# Correlation factor of arsenic that moves by vacancy exchange in germanium

## Question

I am modelling arsenic–vacancy pairs in germanium at 900 K. An arsenic atom moves when it changes places with a vacancy on a nearest-neighbour site. The vacancy is then directly behind it and can undo the jump, so I need the correlation factor $f$ before I can write down a diffusion coefficient.

My model has these jump rates, each for one specified jump:

| Rate | Vacancy jump | Assumed barrier |
|---|---|---|
| $w_2$ | exchange with the arsenic atom | 0.80 eV |
| $w_3$ | first neighbour of arsenic → second neighbour | 0.85 eV |
| $w_4$ | second neighbour → first neighbour | 0.60 eV |
| $w_0$ | every other jump | 0.70 eV |

Every rate is $w_i=\nu\,e^{-E_i/k_BT}$ with the same prefactor. I assume $\nu=k_B\theta_D/h$, with the germanium Debye temperature $\theta_D$ = 373 K (compiled value, Råsander 2015).

A vacancy that jumps beyond the third-neighbour shell of the arsenic atom counts as permanently lost, and it keeps no memory of direction. I also assume a jump length $d$ = 0.25 nm and a fraction $p$ = 10⁻⁶ of the time during which a given arsenic atom has a vacancy next to it. Two vacancies are never near the same arsenic atom.

1. What are the rate $g$ of permanent loss and the effective rate $r$ of transfer to each other nearest neighbour of the arsenic atom?
2. What is $f$?
3. What is the arsenic diffusion coefficient $D$?
4. If the exchange barrier were lower by 0.10 eV, with $p$ and the other rates unchanged, by what factor would $D$ grow?

## Answer

The plan is to reduce the vacancy's walk around the arsenic atom to two effective rates, $r$ and $g$. Together with $w_2$ they fix the mean cosine between successive arsenic jumps, and this cosine fixes $f$.

### The jump rates

The prefactor is $\nu=k_B\theta_D/h$ = 7.77 × 10¹² s⁻¹, and the thermal energy is $k_BT$ = 0.0776 eV. The four rates are

- $w_2$ = 2.57 × 10⁸ s⁻¹
- $w_3$ = 1.35 × 10⁸ s⁻¹
- $w_4$ = 3.39 × 10⁹ s⁻¹
- $w_0$ = 9.35 × 10⁸ s⁻¹

By detailed balance, the barriers for $w_3$ and $w_4$ place the vacancy 0.25 eV lower in energy on a first-neighbour site than on a second-neighbour site.

### 1. From single jumps to $r$ and $g$

**Geometry.** Put the arsenic atom at the origin and measure coordinates in quarters of the cubic lattice constant. Its four nearest neighbours are

$$(1,1,1),\quad(1,-1,-1),\quad(-1,1,-1),\quad(-1,-1,1).$$

No two of these are nearest neighbours of each other, so a vacancy must make a detour to get from one to another. The shortest detour runs through a second, a third and another second neighbour.

Take the second neighbour $(2,2,0)$. Its four nearest neighbours are

- the first neighbour $(1,1,1)$, reached at rate $w_4$;
- the third neighbours $(3,1,-1)$ and $(1,3,-1)$, each reached at rate $w_0$;
- the site $(3,3,1)$, which lies beyond the third shell and counts as loss, also at rate $w_0$.

Each third neighbour touches two second neighbours and two sites beyond the third shell. For example, $(3,1,-1)$ links $(2,2,0)$ to $(2,0,-2)$. Following these links shows that the twelve second neighbours form four separate groups of three. One group is $(2,2,0)$, $(2,0,-2)$, $(0,2,-2)$. Its members are attached to three different first neighbours, and each of the four groups leaves out a different first neighbour.

**Removing the third neighbours.** A vacancy on a third neighbour makes its next jump to each of the two linked second neighbours with probability $1/4$, and is lost with probability $1/2$. A vacancy on a second neighbour therefore has these effective rates:

- $w_0/4$ to each of the other two members of its group;
- $w_0+2w_0\cdot\tfrac12=2w_0$ for loss;
- $w_4$ to its own first neighbour.

Returns to the same second neighbour change nothing and drop out.

**Solving for one group.** Let the vacancy start on one member. Before it reaches a first neighbour or is lost, it spends a mean time $\tau_0$ on that member and $\tau_1$ on each of the other two. Balancing departures against arrivals gives

$$\left(w_4+2w_0+\tfrac{w_0}{2}\right)\tau_0=1+\tfrac{w_0}{2}\tau_1,$$

$$\left(w_4+2w_0+\tfrac{w_0}{2}\right)\tau_1=\tfrac{w_0}{4}\tau_0+\tfrac{w_0}{4}\tau_1.$$

The first equation plus twice the second, and the first minus the second, give

$$\tau_0+2\tau_1=\frac{1}{w_4+2w_0},\qquad \tau_0-\tau_1=\frac{1}{w_4+\tfrac{11}{4}w_0}.$$

Hence

$$\tau_1=\frac{w_0}{(w_4+2w_0)(4w_4+11w_0)}.$$

**The effective rates.** A vacancy on a first neighbour has three exits to second neighbours, each at rate $w_3$ and each into a different group. A specified other first neighbour is attached to two of those three groups, and in each it is reached with probability $w_4\tau_1$. The loss probability after any exit is $2w_0(\tau_0+2\tau_1)$. Therefore

$$r=2w_3w_4\tau_1=\frac{2w_3w_4w_0}{(w_4+2w_0)(4w_4+11w_0)},\qquad g=\frac{6w_3w_0}{w_4+2w_0}.$$

For the loss rate, the numbers give

$g$ = 6 × (1.35 × 10⁸ s⁻¹) × (9.35 × 10⁸ s⁻¹) / (5.26 × 10⁹ s⁻¹) = **1.44 × 10⁸ s⁻¹**.

For the transfer rate, the ratio of the two formulas is convenient:

$$\frac{r}{g}=\frac{w_4}{3(4w_4+11w_0)}<\frac1{12}.$$

Its value is 0.0474, so $r$ = **6.83 × 10⁶ s⁻¹**. In this model a vacancy that leaves is more likely to be lost than to reappear on a different side of the arsenic atom, because $3r<g/4$.

### 2. The correlation factor

**Where the next exchange starts.** Just after an exchange, the vacancy is on the site that the arsenic atom has left. Call this site 0. The other three nearest neighbours of the arsenic atom are equivalent by symmetry.

Let $T_0$ be the mean total time on site 0, and $T_1$ that on each of the other three, before the vacancy exchanges again or is lost. Time spent on detours is left out of both, since no exchange can happen there. The balances are

$$(w_2+g+3r)T_0=1+3rT_1,$$

$$(w_2+g+3r)T_1=rT_0+2rT_1.$$

Subtracting them gives

$$T_0-T_1=\frac{1}{w_2+g+4r}.$$

The factor 4 arises because a transfer both empties one site and fills another: the three departures contribute $3r$, and the exchange of population between the two compared sites supplies one more $r$.

**The mean cosine.** An exchange from site 0 reverses the previous arsenic jump, so its cosine is $-1$. If the last jump was along $(1,1,1)$, the other possible directions are $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$, each with cosine $+1/3$. A lost vacancy contributes zero, because the next vacancy arrives without directional memory. The mean cosine is thus

$$c=-w_2T_0+3\cdot\tfrac13\,w_2T_1=-\frac{w_2}{w_2+g+4r}.$$

**Summing over all later jumps.** The three sideways directions are symmetric about the last jump, so the mean next displacement is $c$ times the last displacement. Every exchange again leaves the vacancy directly behind the arsenic atom, so the same rule applies at each step. Two jumps that are $m$ steps apart then have mean cosine $c^m$. After $n$ jumps,

$$\langle R_n^2\rangle=nd^2\left[1+2\sum_{m=1}^{n-1}\left(1-\frac mn\right)c^m\right].$$

The correlation factor is the limit of the bracket for $n\to\infty$. Since $|c|<1$,

$$f=1+2\sum_{m=1}^{\infty}c^m=\frac{1+c}{1-c}.$$

Inserting $c$ gives

$$\boxed{f=\frac{g+4r}{g+4r+2w_2}}$$

**Numbers.** The combination in the numerator is

$g+4r$ = 1.44 × 10⁸ s⁻¹ + 4 × (6.83 × 10⁶ s⁻¹) = 1.71 × 10⁸ s⁻¹.

With $2w_2$ = 5.15 × 10⁸ s⁻¹, this gives

$f$ = (1.71 × 10⁸ s⁻¹) / (6.86 × 10⁸ s⁻¹) = **0.250**.

The mean cosine is $c$ = −0.600. The probability $w_2T_0$ that the same vacancy directly reverses the jump is 0.611, while the three sideways exchanges together have probability 0.0306. These two probabilities reproduce the mean cosine through $-w_2T_0+\tfrac13(3w_2T_1)$.

All four jump rates are proportional to $\nu$, so $\nu$ cancels from $f$. The Debye temperature therefore affects $D$ but leaves $f$ unchanged.

### 3. The diffusion coefficient

An arsenic atom has a neighbouring vacancy for a fraction $p$ of the time and then exchanges at rate $w_2$. Its mean jump frequency is $pw_2$. In three dimensions $D=\langle R^2\rangle/(6t)$ at long times, so

$$D=\frac{1}{6}\,d^2\,p\,w_2\,f.$$

With $d^2$ = 6.25 × 10⁻¹⁶ cm² and $pw_2$ = 257 s⁻¹,

$D$ = (1/6) × (6.25 × 10⁻¹⁶ cm²) × (257 s⁻¹) × 0.250 = **6.69 × 10⁻¹⁵ cm²/s**.

This value belongs to the model, since it rests on the assumed barriers, prefactor, jump length and pair fraction.

### 4. A lower exchange barrier

Lowering the barrier by 0.10 eV multiplies $w_2$ by 3.63, to 9.35 × 10⁸ s⁻¹. The correlation factor falls to 0.0839, because more jumps are undone. The diffusion coefficient changes by

$$\frac{D'}{D}=\frac{w_2'f'}{w_2f},$$

which is **1.22**.

The reason for the weak response appears when $f$ is inserted into $D$:

$$D=\frac{pd^2}{6}\,\frac{w_2(g+4r)}{g+4r+2w_2}\;\longrightarrow\;\frac{pd^2}{12}(g+4r)\qquad(w_2\to\infty).$$

At fixed $p$, $g$ and $r$, faster exchange cannot raise $D$ above this limit, which is 8.92 × 10⁻¹⁵ cm²/s here. The ratio of $D$ to the limit is $1-f$, so the original model already reaches a fraction 0.750 of it. To go beyond the limit at the same $p$ and $d$, $g+4r$ must be larger.

How far can a lower exchange barrier raise $D$? The plot shows $D$ against $E_2$ at 900 K, with the other barriers, $\nu$, $p$ and $d$ held fixed, together with the uncorrelated value ($f=1$) and the limit for fast exchange. At high barriers $D$ approaches the uncorrelated line, whereas at low barriers it levels off at the limit while the uncorrelated value keeps rising.

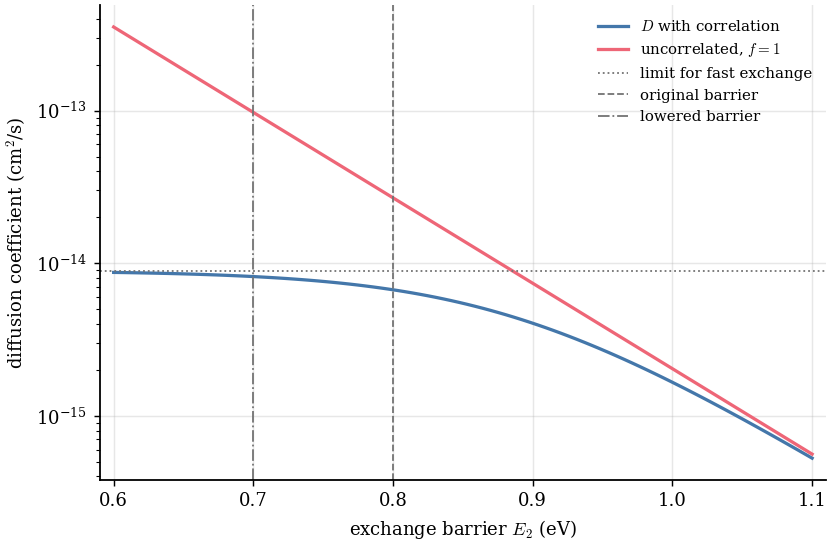

